# Appendix: Junction growth under ultrasonic shear

**Conventions.** A contact of real area $A$ carries a constant compressive force $N>0$ and a tangential force $Q$ along a fixed axis. Its mean stresses are $p=N/A$ and $\tau=|Q|/A$, both counted positive, and $q=|Q|/N$ is the force ratio. The plastic contact obeys

$$p^2+\alpha\tau^2\le H^2,\qquad(1)$$

with equality while it grows. The hardness $H$ and the number $\alpha>0$ are constants, independent of strain, strain rate and ultrasonic amplitude. The area grows just as far as (1) demands and does not shrink when the force falls. Inertia and adhesive tension are left out of the model.

## Problem 1. The two ends of the yield curve

Find the area under a normal force alone, and express $\alpha$ through $H$ and the shear stress $k$ at which the contact yields when $p\to0$.

**Solution.** For $Q=0$ the equality in (1) reads $N/A=H$. The initial area is therefore

$$A_0=\frac{N}{H}.\qquad(2)$$

At the other end of the curve, $p\to0$ leaves $\alpha k^2=H^2$, so that

$$\alpha=\left(\frac{H}{k}\right)^2.\qquad(3)$$

The yield curve in the $(p,\tau)$ plane is a quarter ellipse with semi-axes $H$ and $k$. A contact loaded by $N$ alone sits at the end $p=H$, where it has no reserve for shear. Any added $\tau$ must be paid for by a lower $p$, and at constant $N$ this requires a larger area.

## Problem 2. Growth of a single junction

A tangential force is raised from zero to $Q$ at constant $N$. Find the new area, its limits for small and large $q$, and the normal force that would produce the same area without shear.

**Solution.** Insert $p=N/A$ and $\tau=|Q|/A$ into the equality in (1) and multiply by $A^2$:

$$N^2+\alpha Q^2=H^2A^2.$$

The positive root, divided by (2), gives the growth factor

$$g(q)\equiv\frac{A}{A_0}=\sqrt{1+\alpha q^2},\qquad A=\frac{N}{H}\sqrt{1+\alpha\left(\frac{Q}{N}\right)^2}.\qquad(4)$$

For small $q$, $g=1+\alpha q^2/2+O(q^4)$. The growth starts quadratically and does not depend on the sign of $Q$. For large $q$, $g/q\to\sqrt\alpha$, and with (3) the area approaches $|Q|/k$: the tangential force alone then sets the area.

The stresses during growth follow from (4):

$$p=\frac{H}{\sqrt{1+\alpha q^2}},\qquad \tau=\frac{k\sqrt\alpha\,q}{\sqrt{1+\alpha q^2}}.\qquad(5)$$

Without shear, the area $A$ would need the normal force

$$N_{\rm eq}=HA=N\,g(q).\qquad(6)$$

## Problem 3. Many junctions

The real contact consists of junctions $j$ with constant normal forces $N_j>0$ and tangential forces $Q_j$ along the same axis, where $\sum_jN_j=N$ and $\sum_jQ_j=Q$. Each junction has fully grown under its own forces. When does (4) hold for the total area, and what does uneven sharing of $Q$ change?

**Solution.** Assign to each junction the vector $\mathbf v_j=(N_j,\sqrt\alpha\,Q_j)$. By Problem 2 its area is $|\mathbf v_j|/H$. The triangle inequality gives

$$\sum_jA_j=\frac1H\sum_j|\mathbf v_j|\ \ge\ \frac1H\Big|\sum_j\mathbf v_j\Big|=\frac NH\sqrt{1+\alpha q^2}.\qquad(7)$$

Equality requires parallel vectors, which means equal ratios $Q_j/N_j$. Equation (4) thus gives the total area for proportional sharing and a lower bound for any other sharing.

As an example, let two junctions carry $N/2$ each and the tangential forces $Q(1\pm s)/2$, with $0\le s<1$. Their force ratios are $q(1\pm s)$, and the total growth factor is

$$g_s=\tfrac12\left[g(q+qs)+g(q-qs)\right].\qquad(8)$$

The odd terms of the expansion in $s$ cancel. With $g''(q)=\alpha/g^3$ and $\alpha q^2=g^2-1$,

$$g_s=g+\frac{g^2-1}{2g^3}\,s^2+O(s^4).\qquad(9)$$

The correction is positive for $q>0$, in agreement with (7).

## Problem 4. The limit set by the interface

The interface transmits at most the shear stress $ck$, with $0<c<1$. Find the largest force ratio that a growing junction can carry, and its area at that point.

**Solution.** By (5), the shear stress relative to $k$ has the derivative

$$\frac{d}{dq}\,\frac{\tau}{k}=\frac{\sqrt\alpha}{(1+\alpha q^2)^{3/2}}>0.$$

It rises steadily from 0 towards 1 and reaches $c$ once. Squaring $\tau/k=c$ gives $\alpha q^2(1-c^2)=c^2$, hence

$$q_*=\frac{c}{\sqrt{\alpha(1-c^2)}},\qquad g_*=\frac{1}{\sqrt{1-c^2}}.\qquad(10)$$

For $q>q_*$ the area from (4) would need a shear stress above $ck$, so the junction slides. Equation (4) therefore carries the condition $q\le q_*$, and $q_*$ is the friction coefficient at the onset of sliding. The largest growth factor depends on $c$ alone. It tends to 1 for a weak interface, $c\to0$, and grows without bound as $c\to1$. For several junctions, the condition applies to each ratio $|Q_j|/N_j$.

## Problem 5. An ultrasonic cycle

Now let $Q(t)=Q_0\sin\omega t$ start at $t=0$ on a junction of area $A_0$, with $q_0=Q_0/N\le q_*$. Find $A(t)$ and the phase at which half of the area gain has been reached.

**Solution.** The area does not shrink, so it follows the largest $|Q|$ reached so far:

$$A(t)=A_0\sqrt{1+\alpha\,\max_{0\le t'\le t}\frac{Q(t')^2}{N^2}}.\qquad(11)$$

During the first quarter period the maximum is the current value, and

$$A(t)=A_0\sqrt{1+\alpha q_0^2\sin^2\omega t},\qquad 0\le\omega t\le\frac\pi2.$$

From then on $A=A_0g_0$, with $g_0=g(q_0)$. Later cycles of the same amplitude touch the yield curve at their peaks without crossing it, and add no area. A later burst adds area if its amplitude exceeds $Q_0$.

Half of the gain is reached when $A/A_0=(1+g_0)/2$. With $\alpha q_0^2=g_0^2-1$,

$$\sin^2\theta_{1/2}=\frac{(1+g_0)^2/4-1}{g_0^2-1}=\frac{(g_0+3)(g_0-1)}{4(g_0+1)(g_0-1)},$$

$$\theta_{1/2}=\arcsin\left(\frac12\sqrt{\frac{g_0+3}{g_0+1}}\right).\qquad(12)$$

The fraction under the root equals $1+2/(g_0+1)$ and falls as $g_0$ rises. The phase therefore lies between $\pi/4$, the limit of weak growth, and $\pi/6$, the limit of strong growth. The frequency does not enter, because the yield law is independent of rate.

## Problem 6. An Al wedge bond on Au metallization

An Al wire is pressed on an Au film by a wedge tool and sheared ultrasonically. The plastic data are assumed, so the areas below are those of the model.

| Quantity | Value | Status |
|---|---|---|
| Normal force $N$ | 0.3 N | given |
| Tangential amplitude $Q_0$ | 0.15 N | given |
| Nominal footprint $A_n$ | 2000 µm² | given |
| Al height under the tool $h_{\rm Al}$ | 20 µm | given |
| Au thickness $h_{\rm Au}$ | 1 µm | given |
| Hardness $H$ | 0.45 GPa | assumed |
| Shear yield stress $k$ | 0.15 GPa | assumed |
| Interface factor $c$ | 0.9 | assumed |
| Al shear constant $C_{44}$ | 28.34 GPa | compiled value, Blaschke, room temperature |
| Au shear constant $C_{44}$ | 42 GPa | compiled value, Blaschke, room temperature |

(a) Find the real area before and after the first quarter period, and check the interface limit. (b) Find the effect of uneven sharing between two junctions with an assumed $s=$ 0.3. (c) Find the displacement amplitude taken up by elastic shear of the two metal layers.

**Solution to (a).** Equation (3) gives $\alpha=$ 9, and (2) gives $A_0=$ 667 µm². The force ratio is $q_0=$ 0.500. By (10), sliding would start at $q_*=$ 0.688, which is larger, so the interface carries the force. Equation (4) then yields

- growth factor $g_0=$ 1.80,
- final real area $A=$ 1200 µm².

This area is smaller than the footprint, as a real contact area must be. By (6), a normal force of 0.541 N would be needed to reach it without shear. Half of the gain is present at a phase of 40.9 degrees, by (12). The interface would permit a growth factor of at most 2.29, reached at a tangential amplitude of 0.206 N.

The real area $A$ after the first quarter period is plotted against the tangential amplitude $Q_0$, together with its limits for small and large $q$, at fixed $N=$ 0.3 N, $H=$ 0.45 GPa and $k=$ 0.15 GPa. The full curve leaves $A_0$ quadratically and then bends towards the line $Q_0/k$. At the amplitude of this bond, marked by the vertical line, it lies clearly between the two limits, so that neither can replace (4).

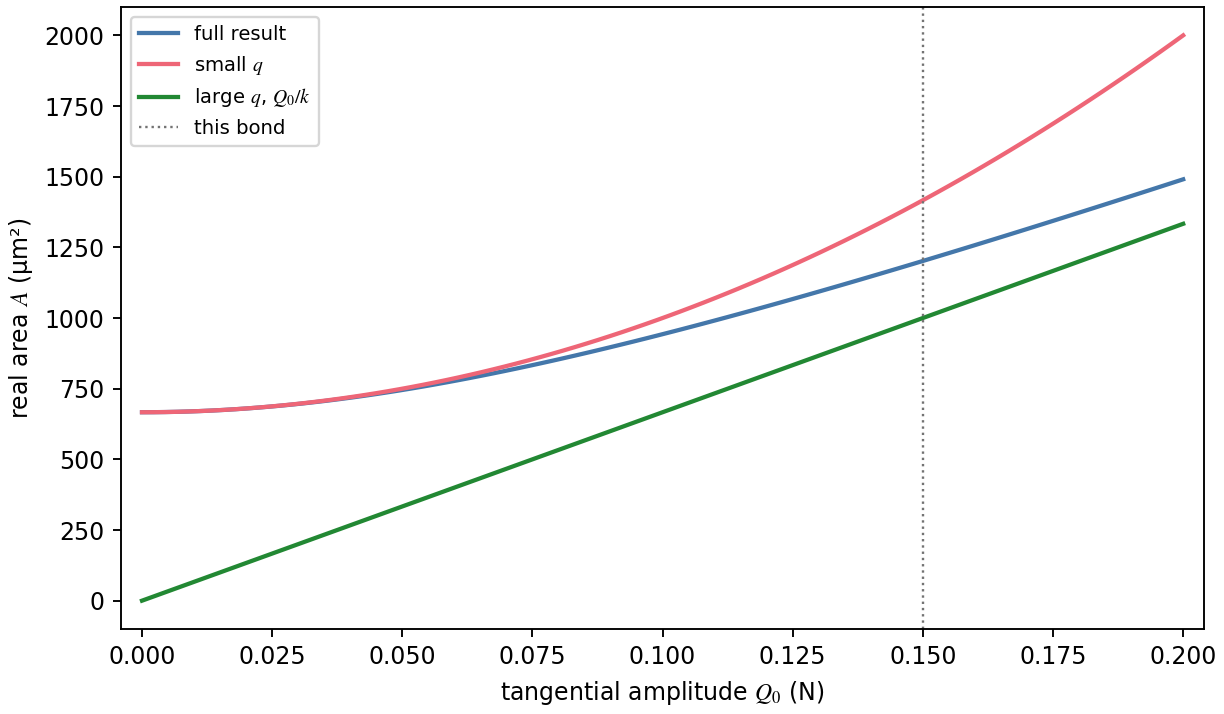

**Solution to (b).** The more heavily sheared junction has the ratio $q_0(1+s)=$ 0.650, still below $q_*$. Equation (8) gives $g_s=$ 1.821, compared with 1.803 for proportional sharing. The total area is larger by 0.996 percent, with the sign required by (7).

**Solution to (c).** Model each metal as a uniformly stressed single-crystal layer of area $A_n$, with cube axes along the surface normal and along $Q$. Each layer then has the shear strain $Q_0/(A_nC_{44})$. Adding the displacements of the two layers in series gives

$$u_0=\frac{Q_0}{A_n}\left(\frac{h_{\rm Al}}{C_{44}^{\rm Al}}+\frac{h_{\rm Au}}{C_{44}^{\rm Au}}\right).\qquad(13)$$

The result is $u_0=$ 54.7 nm, of which the Au film contributes 1.79 nm. Deformation of the junctions themselves comes on top of $u_0$.

Elastic layers are consistent with the loads if their von Mises stress stays below yield. Assume that both layers have a shear yield stress of at least $k$ and carry a uniaxial normal stress $N/A_n$ together with the shear stress $Q_0/A_n$. Their von Mises stress is

$$\sigma_{\rm vM}=\frac{\sqrt{N^2+3Q_0^2}}{A_n},$$

which amounts to 198 MPa. The yield value $\sqrt3\,k$ is 260 MPa and is not reached. In this model the layers remain elastic while the smaller real junctions between them yield and grow.